# Creeping-wave poles of the impenetrable sphere

## Problem, conventions and result

A sphere of radius $a$ is at rest in a uniform, lossless fluid with sound speed $c$. Sound of small amplitude has the time dependence $e^{-i\omega t}$, and its complex pressure amplitude $p$ obeys

$$(\nabla^2+k^2)\,p=0,\qquad r>a,\qquad k=\omega/c. \tag{1}$$

The sphere is impenetrable in one of two ways. On a *rigid* sphere the normal velocity vanishes. The linearised Euler equation makes the velocity proportional to $\nabla p$, so this is the Neumann condition $\partial_r p=0$ at $r=a$. On a *soft* sphere the Dirichlet condition $p=0$ holds there.

The incident wave is $e^{ikr\cos\theta}$ and the scattered wave is outgoing. Thus $\theta=0$ is the forward direction, the equator $\theta=\pi/2$ is the shadow boundary, and $\theta<\pi/2$ is the shadowed half of the surface. We use the abbreviations

$$\beta=ka,\qquad m=(ka/2)^{1/3}.$$

Partial waves are labelled by $\lambda=l+\tfrac12$. The outgoing radial function is continued to complex $\lambda$ by $h_{\lambda-1/2}(z)=(\pi/2z)^{1/2}H^{(1)}_\lambda(z)$, and the incoming function $h^{(2)}_{\lambda-1/2}$ is built in the same way from $H^{(2)}_\lambda$. Let $\mathcal Bf$ stand for $f'(\beta)$ on the rigid sphere and for $f(\beta)$ on the soft one. The combination $h^{(2)}+Sh$ satisfies the boundary condition if

$$S(\lambda)=-\frac{\mathcal Bh^{(2)}_{\lambda-1/2}}{D(\lambda)},\qquad D(\lambda)=\mathcal Bh_{\lambda-1/2}. \tag{2}$$

The Wronskian of the two radial functions does not vanish, so numerator and denominator have no common zero. A *Regge pole*, a pole of $S(\lambda)$, is therefore a zero of $D$. It is a value of $\lambda$ at which an outgoing wave satisfies the boundary condition with no incoming wave.

Define the positive numbers $x_1<x_2<\dots$ through the Airy function:

$$\operatorname{Ai}'(-x_n)=0\ \ \text{(rigid)},\qquad \operatorname{Ai}(-x_n)=0\ \ \text{(soft)}. \tag{3}$$

The first three are 1.019, 3.248 and 4.820 for the rigid sphere, and 2.338, 4.088 and 5.521 for the soft sphere. The result to be derived is that, for $ka\to\infty$ at fixed $n$, the poles lie at

$$\lambda_n=ka+\left(\frac{ka}{2}\right)^{1/3}e^{i\pi/3}x_n+O\!\left((ka)^{-1/3}\right). \tag{4}$$

Each pole belongs to a *creeping wave*, which runs along the meridians as $(\sin\theta)^{-1/2}e^{i\lambda_n\psi}$, where $\psi$ is the angle travelled. With the two terms of (4), its damping factor and its phase speed along the surface are

$$\left|e^{i\lambda_n\psi}\right|=\exp\!\left[-\frac{\sqrt3}{2}\left(\frac{ka}{2}\right)^{1/3}x_n\psi\right],\qquad v_n=\frac{c}{1+x_n/(4m^2)}<c. \tag{5}$$

## First derivation: Watson transform and merging saddle points

### The field on the surface

Expand the plane wave in Legendre polynomials and add to each term the outgoing wave that enforces the boundary condition:

$$p=\sum_{l=0}^\infty(2l+1)\,i^l\left[j_l(kr)-\frac{\mathcal Bj_l}{\mathcal Bh_l}\,h_l(kr)\right]P_l(\cos\theta).$$

Let $U(\theta)$ be the surface value of $p$ on the rigid sphere, and that of $-k^{-1}\partial_rp$ on the soft sphere. In both cases the Wronskian $j_lh_l'-j_l'h_l=i/\beta^2$ at the argument $\beta$ reduces the series to

$$U(\theta)=\frac{i}{\beta^2}\sum_{l=0}^\infty\frac{(2l+1)\,i^l\,P_l(\cos\theta)}{D(l+\frac12)}. \tag{6}$$

### The quadrants that contain the zeros

The function $u(r)=r\,h_{\lambda-1/2}(kr)$ satisfies

$$u''=\left[\frac{\lambda^2-\frac14}{r^2}-k^2\right]u$$

and tends to $Ce^{ikr}$ at large $r$, with $C\ne0$. Multiply by $u^*$, take the imaginary part and integrate from $a$ to infinity. At a zero of $D$ the term $\operatorname{Im}(u^*u')$ vanishes at $r=a$ for either boundary condition, which leaves

$$\operatorname{Im}(\lambda^2)\int_a^\infty\frac{|u|^2}{r^2}\,dr=k|C|^2>0. \tag{7}$$

Hence the zeros lie inside the first and third quadrants, and none lies on the real axis.

### From the sum to a contour integral

Write $i^l=(-1)^le^{-i\pi l/2}$. Then (6) becomes $U=\sum_l(-1)^lg(l+\frac12)$, with

$$g(\lambda)=\frac{2i}{\beta^2}\,\frac{\lambda\,e^{-i\pi(\lambda-1/2)/2}\,P_{\lambda-1/2}(\cos\theta)}{D(\lambda)}.$$

The function $1/\cos\pi\lambda$ has simple poles at $\lambda=l+\frac12$ with residues $-(-1)^l/\pi$. The residue theorem gives the Watson transform

$$U(\theta)=\frac1{2i}\int_\Gamma\frac{g(\lambda)}{\cos\pi\lambda}\,d\lambda. \tag{8}$$

The contour $\Gamma$ comes from $+\infty$ just below the real axis, passes through the origin and returns to $+\infty$ just above the axis. It is traversed clockwise, and by (7) it can be drawn so that it encloses no zero of $D$.

The reflection formulas $H^{(1)}_{-\lambda}=e^{i\pi\lambda}H^{(1)}_\lambda$ and $P_{-\lambda-1/2}=P_{\lambda-1/2}$ show that $e^{i\pi\lambda/2}D(\lambda)$ and the Legendre function are even in $\lambda$. The integrand of (8) is therefore odd. The substitution $\lambda\to-\lambda$ turns the lower branch of $\Gamma$ into a path from $-\infty$ to the origin just above the axis, so that the whole contour runs from $-\infty$ to $+\infty$ above the real axis.

To close it in the upper half-plane we need the integrand at large $|\lambda|$ and fixed $\beta$. Insert the leading terms of the power series of $J_{\pm\lambda}$ into $H^{(1)}_\lambda=(J_{-\lambda}-e^{-i\pi\lambda}J_\lambda)/(i\sin\pi\lambda)$:

$$H^{(1)}_\lambda(\beta)\simeq\frac1{i\pi}\left[\Gamma(\lambda)\left(\frac\beta2\right)^{-\lambda}+e^{-i\pi\lambda}\,\Gamma(-\lambda)\left(\frac\beta2\right)^{\lambda}\right]. \tag{9}$$

Here $\Gamma(\pm\lambda)$ is the gamma function. The product of the two contributions is $e^{-i\pi\lambda}/(\pi\lambda\sin\pi\lambda)$, whose modulus approaches $2/(\pi|\lambda|)$ for large $\operatorname{Im}\lambda$. The larger of the two is thus at least of order $|\lambda|^{-1/2}$. On semicircles that pass midway between successive zeros they do not cancel, and $1/D$ is bounded by a power of $|\lambda|$. This holds for the rigid sphere too, since differentiation with respect to $\beta$ multiplies the two contributions by $\mp\lambda/\beta$.

The factors $e^{-i\pi\lambda/2}$, $P_{\lambda-1/2}(\cos\theta)$ and $1/\cos\pi\lambda$ together are bounded by a power of $|\lambda|$ times $\exp[-(\pi/2-\theta)\operatorname{Im}\lambda]$. Near the real axis, one of the gamma functions in (9) makes $D$ grow faster than any power. For $0\le\theta<\pi/2$ the integrals over the semicircles therefore tend to zero. Taking the zeros $\lambda_n$ in the first quadrant to be simple, we obtain

$$U(\theta)=\frac{2\pi i}{\beta^2}\sum_n\frac{\lambda_n\,e^{-i\pi(\lambda_n-1/2)/2}\,P_{\lambda_n-1/2}(\cos\theta)}{\dot D(\lambda_n)\cos\pi\lambda_n}, \tag{10}$$

where the dot denotes $d/d\lambda$.

### Each residue is a set of travelling waves

For $\operatorname{Im}\lambda>0$ the geometric series gives

$$\frac1{\cos\pi\lambda}=2\sum_{j=0}^\infty(-1)^je^{i\pi\lambda(2j+1)},$$

and for $|\lambda|\sin\theta\gg1$ the Legendre function has the asymptotic form

$$P_{\lambda-1/2}(\cos\theta)\simeq\left(\frac2{\pi\lambda\sin\theta}\right)^{1/2}\cos\!\left(\lambda\theta-\frac\pi4\right).$$

With the cosine split into exponentials, the $n$th term of (10) becomes

$$U_n\simeq\frac{C_n}{\sqrt{\sin\theta}}\sum_{j=0}^\infty(-1)^j\left[e^{i\lambda_n\psi_j^-+i\pi/4}+e^{i\lambda_n\psi_j^+-i\pi/4}\right], \tag{11}$$

$$\psi_j^\pm=\frac\pi2\pm\theta+2\pi j,\qquad C_n=\frac{2i\,e^{i\pi/4}(2\pi\lambda_n)^{1/2}}{\beta^2\dot D(\lambda_n)}.$$

The angle $\psi_0^-$ is the arc from the nearest point of the shadow boundary to the point of observation. The angle $\psi_0^+$ is the arc from the opposite point of the shadow boundary, across the axis, and $j$ counts further complete circuits. Each wave thus starts at the equator and acquires the factor $e^{i\lambda_n\psi}$ along its path. The square of the prefactor $(\sin\theta)^{-1/2}$ is inversely proportional to the circumference $2\pi a\sin\theta$ over which the wave is spread.

### Locating the zeros

For $\beta>0$ the Hankel function has the integral representation

$$H^{(1)}_\lambda(\beta)=\frac1{\pi i}\int_{-\infty}^{\infty+i\pi}e^{\beta\sinh w-\lambda w}\,dw. \tag{12}$$

The saddle points obey $\cosh w=\lambda/\beta$, and two of them merge at $w=0$ when $\lambda=\beta$. There the exponent begins with $\beta w^3/6$, so the contributing range of $w$ is of order $1/m$. The term $(\lambda-\beta)w$ is comparable with it when $\lambda-\beta$ is of order $m$. We therefore put

$$\lambda=\beta+m\tau,\qquad w=s/m,$$

and keep $\tau$ bounded as $m\to\infty$. With $\beta=2m^3$ the exponent is

$$\beta\sinh w-\lambda w=\frac{s^3}3-\tau s+\frac{s^5}{60m^2}+O(m^{-4}). \tag{13}$$

Take the path along the negative real axis to the origin, and from there along the curve $\cosh w_1=w_2/\sin w_2$, where $w=w_1+iw_2$. This curve leaves the origin at the angle $\pi/3$ and ends at $\infty+i\pi$. On both parts $\sinh w-w$ is real and falls monotonically away from the origin, so Laplace's method permits term-by-term integration of the expansion. The leading term is $H^{(1)}_\lambda(\beta)\simeq W(\tau)/m$, with

$$W(\tau)=\frac1{\pi i}\int_{-\infty}^{\infty e^{i\pi/3}}e^{s^3/3-\tau s}\,ds.$$

The Airy function is

$$\operatorname{Ai}(z)=\frac1{2\pi i}\int_{\infty e^{-i\pi/3}}^{\infty e^{i\pi/3}}e^{\sigma^3/3-z\sigma}\,d\sigma.$$

The substitution $s=e^{2\pi i/3}\sigma$ leaves the cubic term unchanged and maps the path of $W$ onto the Airy path traversed backwards. Since $-e^{2\pi i/3}=e^{-i\pi/3}$,

$$W(\tau)=2e^{-i\pi/3}\operatorname{Ai}\!\left(e^{2\pi i/3}\tau\right),\qquad W''=\tau W. \tag{14}$$

In the higher terms each factor $s$ under the integral acts as $-d/d\tau$. Repeated use of $W''=\tau W$ gives

$$W'''=W+\tau W',\qquad W^{(5)}=4\tau W+\tau^2W',\qquad W^{(6)}=(4+\tau^3)W+6\tau W'.$$

For the soft sphere $D$ is proportional to $H^{(1)}_\lambda(\beta)$. The $s^5$ term of (13) adds $-W^{(5)}/(60m^2)$ to $W$, so

$$mH^{(1)}_\lambda=W-\frac{4\tau W+\tau^2W'}{60m^2}+O(m^{-4}). \tag{15}$$

For the rigid sphere $D$ is proportional to $\partial_\beta H^{(1)}_\lambda-H^{(1)}_\lambda/(2\beta)$, the second term coming from the factor $z^{-1/2}$ in $h$. Differentiation of (12) at fixed $\lambda$ inserts $\sinh w=s/m+s^3/(6m^3)+\dots$ under the integral. After multiplication by $-m^2$, the terms of order $m^{-2}$ are $W'''/6-W^{(6)}/60+W/4$, and therefore

$$-m^2\left[\partial_\beta H^{(1)}_\lambda-\frac{H^{(1)}_\lambda}{2\beta}\right]=W'+\frac{(21-\tau^3)W+4\tau W'}{60m^2}+O(m^{-4}). \tag{16}$$

As $m\to\infty$ these analytic functions of $\tau$ converge to $W$ and $W'$, uniformly on bounded sets. The zeros of $\operatorname{Ai}$ and $\operatorname{Ai}'$ are simple and lie on the negative real axis. By Hurwitz's theorem, one simple zero of $D$ approaches each solution of $e^{2\pi i/3}\tau=-x_n$, that is, each point

$$\tau_n=e^{i\pi/3}x_n.$$

Linearising (15) and (16) about $\tau_n$, with $W''=\tau W$ in the second case, gives $\lambda_n=\beta+m\tau_n+\Delta\lambda_n+O(m^{-3})$, where

$$\Delta\lambda_n=\frac{\tau_n^2}{60m}\ \ \text{(soft)},\qquad \Delta\lambda_n=\frac{\tau_n^3-21}{60m\tau_n}\ \ \text{(rigid)}. \tag{17}$$

Both corrections are of order $1/m$, which proves (4) with its remainder.

The two leading terms have $\operatorname{Im}\lambda_n=\frac{\sqrt3}2mx_n$ and $\operatorname{Re}\lambda_n=\beta+\frac12mx_n$. The first of these, inserted in (11), is the damping in (5). The phase of a wave is $\psi\operatorname{Re}\lambda_n-\omega t$, so a point of constant phase moves along the surface at $\omega a/\operatorname{Re}\lambda_n$. With $\omega a=c\beta$ and $\beta=2m^3$ this is the speed $v_n$ in (5).

## Second derivation: modes of the boundary layer

This route starts again from (1) and uses neither the partial-wave series nor Bessel functions. It seeks source-free waves that run along the surface and radiate outwards.

### Removing the spreading and the fast phase

Let $\psi=\pi/2-\theta$ be the angle measured from the equator into the shadow. For an axially symmetric field, (1) reads

$$\frac1{r^2}\partial_r\!\left(r^2\partial_rp\right)+\frac1{r^2\cos\psi}\,\partial_\psi\!\left(\cos\psi\,\partial_\psi p\right)+k^2p=0.$$

The substitution $p=\Phi/(r\sqrt{\cos\psi})$ removes both first derivatives. With subscripts for partial derivatives,

$$\Phi_{rr}+k^2\Phi+\frac1{r^2}\left[\Phi_{\psi\psi}+\frac{1+\sec^2\psi}{4}\Phi\right]=0. \tag{18}$$

A wave grazing the surface at the free speed would have the phase $\beta\psi$. We separate this phase by writing $\Phi=e^{i\beta\psi}A$, and measure the height by $\eta=(r-a)/a$. Multiplication of (18) by $a^2$ gives

$$A_{\eta\eta}+\beta^2\left[1-\frac1{(1+\eta)^2}\right]A+\frac1{(1+\eta)^2}\left[2i\beta A_\psi+A_{\psi\psi}+\frac{1+\sec^2\psi}{4}A\right]=0. \tag{19}$$

### The scales of the layer

Suppose that $A$ varies over a small height $\eta_0$ and a small angle $\psi_0$. Three terms of (19) then compete. Variation across the layer contributes $A/\eta_0^2$. The curvature of the surface contributes $2\beta^2\eta_0A$, from the expansion of the first bracket. Variation along the surface contributes $2\beta A/\psi_0$. Equating the three gives

$$\eta_0=(2\beta^2)^{-1/3}=\frac1{2m^2},\qquad \psi_0=2\beta\eta_0^2=\frac1m.$$

Accordingly we introduce

$$y=2m^2\eta=\frac{k(r-a)}m,\qquad \xi=m\psi,\qquad \rho=\frac ra=1+\frac y{2m^2}.$$

Division of (19) by $(2m^2)^2$ yields

$$A_{yy}+m^2\left(1-\rho^{-2}\right)A+\rho^{-2}\left[iA_\xi+\frac{A_{\xi\xi}}{4m^2}+\frac{1+\sec^2\psi}{16m^4}A\right]=0. \tag{20}$$

Let $m\to\infty$ with $y$ and the scaled derivatives bounded, and with $\cos\psi$ bounded away from zero. Then $m^2(1-\rho^{-2})=y+O(m^{-2})$ and $\rho^{-2}=1+O(m^{-2})$. Up to terms of relative order $m^{-2}$, (20) becomes the parabolic equation

$$iA_\xi+A_{yy}+yA=0. \tag{21}$$

On the soft sphere $A=0$ at $y=0$. On the rigid sphere $\partial_r(\Phi/r)=0$ gives $A_y=A/(2m^2)$ at $y=0$, which to the same order is $A_y=0$.

### Modes and the outgoing condition

The coefficients of (21) do not depend on $\xi$, so it has solutions $A=e^{i\tau\xi}f(y)$, with a constant $\tau$ to be found. The profile obeys

$$f''+(y-\tau)f=0,\qquad f'(0)=0\ \text{(rigid)},\qquad f(0)=0\ \text{(soft)}. \tag{22}$$

At large $y$ the Liouville–Green (WKB) forms of two independent solutions are

$$f_\pm\simeq(y-\tau)^{-1/4}\exp\!\left[\pm\frac{2i}3(y-\tau)^{3/2}\right].$$

With the time factor $e^{-i\omega t}$, the phase fronts of $f_+$ move away from the surface and those of $f_-$ move towards it. We require $f$ to be a multiple of $f_+$. Together with the condition at $y=0$, this makes (22) an eigenvalue problem for $\tau$.

### Rotation to a self-adjoint problem

The coefficients of (22) are entire functions of $y$, and so are its solutions. The asymptotic forms $f_\pm$ hold throughout the sector $0\le\arg y\le\pi/3$. On the edge $y=e^{i\pi/3}z$, with $z$ real and positive, we have $iy^{3/2}=-z^{3/2}$. There $f_+$ decays and $f_-$ grows, so the outgoing condition is equivalent to square integrability along this ray.

Put $F(z)=f(e^{i\pi/3}z)$. Then $F''=e^{2\pi i/3}f''$, and (22) turns into

$$-F''+zF=EF,\qquad E=e^{-i\pi/3}\tau, \tag{23}$$

on $z>0$, with $F'(0)=0$ or $F(0)=0$ and with $F\to0$ at infinity. Multiply by $F^*$ and integrate by parts. The boundary terms vanish, and

$$E=\frac{\int_0^\infty\left(|F'|^2+z|F|^2\right)dz}{\int_0^\infty|F|^2\,dz}.$$

Thus $E$ is real and positive, and every eigenvalue $\tau$ has the argument $\pi/3$. Its positive imaginary part makes the mode decay along the surface. Its positive real part makes the phase advance faster with $\psi$ than $\beta\psi$, so the mode is slower than free sound.

Equation (23) is Airy's equation in the variable $z-E$, and its decaying solution is $F=\operatorname{Ai}(z-E)$. The boundary condition requires $\operatorname{Ai}'(-E)=0$ on the rigid sphere and $\operatorname{Ai}(-E)=0$ on the soft one. By (3), $E=x_n$ and $\tau=e^{i\pi/3}x_n$. Restoring the factors that were removed, we find the modes

$$p_n\propto\frac{e^{i(\beta+me^{i\pi/3}x_n)\psi}}{r\sqrt{\cos\psi}}\,\operatorname{Ai}\!\left(e^{-i\pi/3}\,\frac{k(r-a)}m-x_n\right). \tag{24}$$

Since $\cos\psi=\sin\theta$, the spreading factor is that stated before (5). The modulus of the exponential is $\exp(-\frac{\sqrt3}2mx_n\psi)$. Its phase advances by $\beta+\frac12mx_n$ per radian, which corresponds to the speed $c\beta/(\beta+\frac12mx_n)$ along the surface. These are the two statements of (5).

### Identification with the poles

Let $\lambda=\beta+m\tau$ be the coefficient of $i\psi$ in (24). By the reduction that led to (18), the angular part of the Laplacian multiplies $e^{i\lambda\psi}/\sqrt{\cos\psi}$ by $-(\lambda^2-\frac14-\frac14\sec^2\psi)$. On a partial wave of degree $l$ it gives the factor $-[(l+\frac12)^2-\frac14]$. The two agree if $l+\frac12=\lambda+O(1/\beta)$.

The mode (24) is therefore an outgoing wave of complex degree that satisfies the boundary condition with no incoming wave, which is the property that defines a Regge pole. The terms dropped from (20) and from the rigid boundary condition are of order $m^{-2}$. Treated as a regular perturbation, they shift $\tau$ by $O(m^{-2})$ and $\lambda$ by $O(1/m)$. This gives (4).

### Where the energy goes

Equation (21) implies the conservation law

$$\partial_\xi|A|^2+2\,\partial_y\operatorname{Im}(A^*A_y)=0.$$

The acoustic energy flux is proportional to $\operatorname{Im}(p^*\nabla p)$, so in the scaled variables $|A|^2$ is the flux along the surface and $2\operatorname{Im}(A^*A_y)$ is the flux away from it. Insert a mode and integrate from the surface to a height $Y$:

$$\operatorname{Im}\tau\int_0^Y|f|^2\,dy=\operatorname{Im}(f^*f')\big|_{y=Y}. \tag{25}$$

The surface contributes nothing under either boundary condition. The power lost by the wave below the height $Y$ equals the power that crosses that height outwards, so the damping in (5) is radiation into the fluid.

## A rigid sphere in air

We model a steel sphere in air by the rigid boundary condition and a lossless fluid with an assumed sound speed of 340 m/s. The numbers that follow belong to this model. For a radius of 15 cm and a frequency of 20 kHz, $ka$ is 55.44 and $m$ is 3.03. The unit height of the layer, $m/k$, is 8.19 mm, and the unit arc, $a/m$, is 49.6 mm.

By (5), the damping factor falls to $1/e$ over the arc length

$$L_n=\frac{2a}{\sqrt3\,mx_n}=\frac2{\sqrt3\,x_n}\left(\frac{2a^2}k\right)^{1/3}.$$

The table lists the poles from the two terms of (4), the same with the correction (17) added, and the zeros of $D$ found numerically from the Hankel functions. The columns $v_n$ and $L_n$ use the two terms of (4).

| $n$ | $\lambda_n$ from (4) | With (17) | Zero of $D$ | $v_n$ (m/s) | $L_n$ (mm) |
|---|---|---|---|---|---|
| 1 | 56.98 + 2.67 i | 56.92 + 2.77 i | 56.93 + 2.77 i | 331 | 56.2 |
| 2 | 60.36 + 8.51 i | 60.31 + 8.59 i | 60.31 + 8.59 i | 312 | 17.6 |
| 3 | 62.73 + 12.63 i | 62.66 + 12.76 i | 62.66 + 12.76 i | 300 | 11.9 |

In each row the correction (17) removes more than nine tenths of the distance between (4) and the zero of $D$.

As $ka$ increases, the damping per radian $\operatorname{Im}\lambda_n$ given by the two terms of (4) grows as $(ka)^{1/3}$, so the first three poles of the rigid sphere trace parallel lines on logarithmic axes. For the least damped wave, $n=1$, the plot also shows the value corrected by (17), which approaches its line as $ka$ grows. The points are the numerical zeros of $D$ from the table, at $ka$ = 55.44.

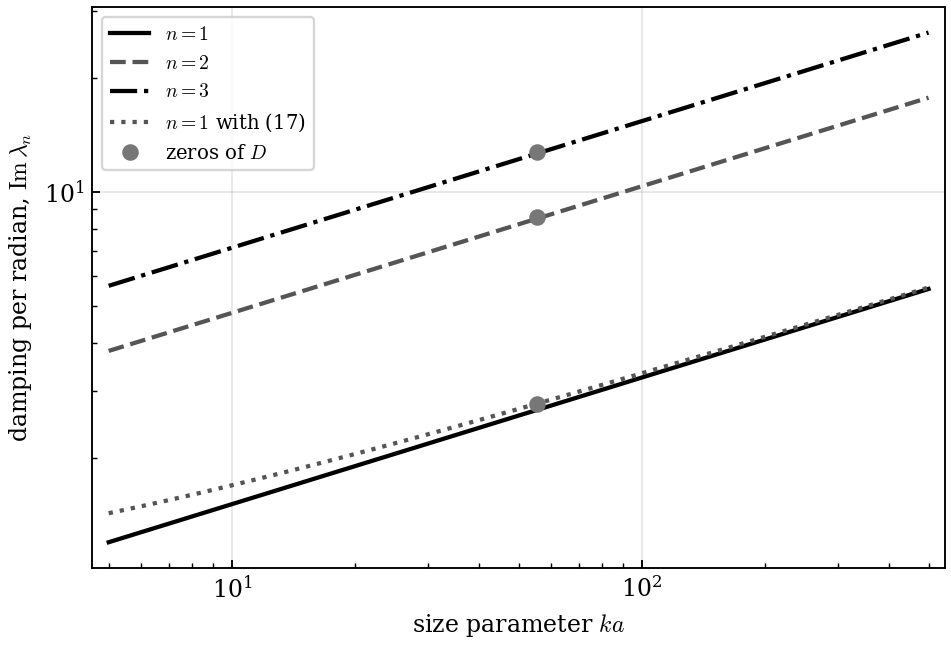

At $\theta=\pi/4$ the direct waves have travelled through $\psi=\pi/4$, and their damping factors from (5) are 0.12, 0.0012 and 4.9 × 10⁻⁵. At $\theta=0$ the partial-wave series (6), summed up to $l$ = 85, gives a surface pressure of modulus 0.442 times the incident amplitude. The first three terms of the residue series (10), evaluated at the numerical zeros, reproduce that complex sum to better than one part in ten thousand.

On a soft sphere with the same $ka$, the damping exponent of the first wave in (5) is larger than on the rigid sphere by the ratio of the two values of $x_1$, which is 2.29.

## What each route assumes

**Common premises.** Both routes use the Helmholtz equation (1) for a uniform, lossless fluid at one real frequency, and a fixed sphere with a Neumann or a Dirichlet condition. Both take $ka\to\infty$ at fixed $n$, so that $\tau$ stays bounded. The sign of $\operatorname{Im}\lambda_n$ for a wave running towards increasing $\psi$ goes with the time factor $e^{-i\omega t}$. The speed $v_n$ refers to the surface $r=a$, and the exponential in (5) multiplies the spreading factor $(\sin\theta)^{-1/2}$.

**The Watson route** rests on the following premises.

1. The problem separates in the whole exterior region, and the radiation condition is imposed at infinity through the choice of $H^{(1)}_\lambda$.
2. The partial waves are continued to complex $\lambda$ by the Hankel and Legendre functions. Their reflection formulas and their growth at large $|\lambda|$ allow the contour to be opened and closed.
3. The point of observation lies on the surface and in the shadow, $0\le\theta<\pi/2$. This premise enters the residue series (10), whereas the positions of the poles do not depend on $\theta$.
4. The zeros of $D$ are simple. For those described by (4), this follows from Hurwitz's theorem at large $ka$.
5. Large parameters enter after (10) has been obtained: $|\lambda_n|\sin\theta\gg1$ in the travelling-wave form (11), and $m\gg1$ with bounded $\tau$ in the expansion (13).

From these premises the route gives the poles, the amplitudes $C_n$ with which the plane wave excites the creeping waves, and the correction (17). The modulus of that correction, relative to the term $mx_n$ that is kept, is $x_n/(60m^2)$ for the soft sphere and $(x_n^3+21)/(60m^2x_n^2)$ for the rigid one.

**The boundary-layer route** rests on a different set.

1. The condition $m\gg1$ is used from the outset. The field is a factor $e^{i\beta\psi}$ times an envelope that varies over heights of order $m/k$ and arcs of order $a/m$.
2. The terms of order $m^{-2}$ in (20) and in the boundary condition act as a regular perturbation of the modes.
3. The wave is followed away from the axis, with $\cos\psi$ bounded away from zero.
4. The radiation condition is imposed at the outer edge of the layer, $1\ll y\ll m^2$, by selecting $f_+$. This presumes that no wave returns to the layer from outside.

From these premises the route gives the poles, the height profile in (24) and the energy balance (25), and it obtains the angle $\pi/3$ from the positivity of the self-adjoint problem (23). No incident wave enters it, so the constant factor in each mode (24) remains free.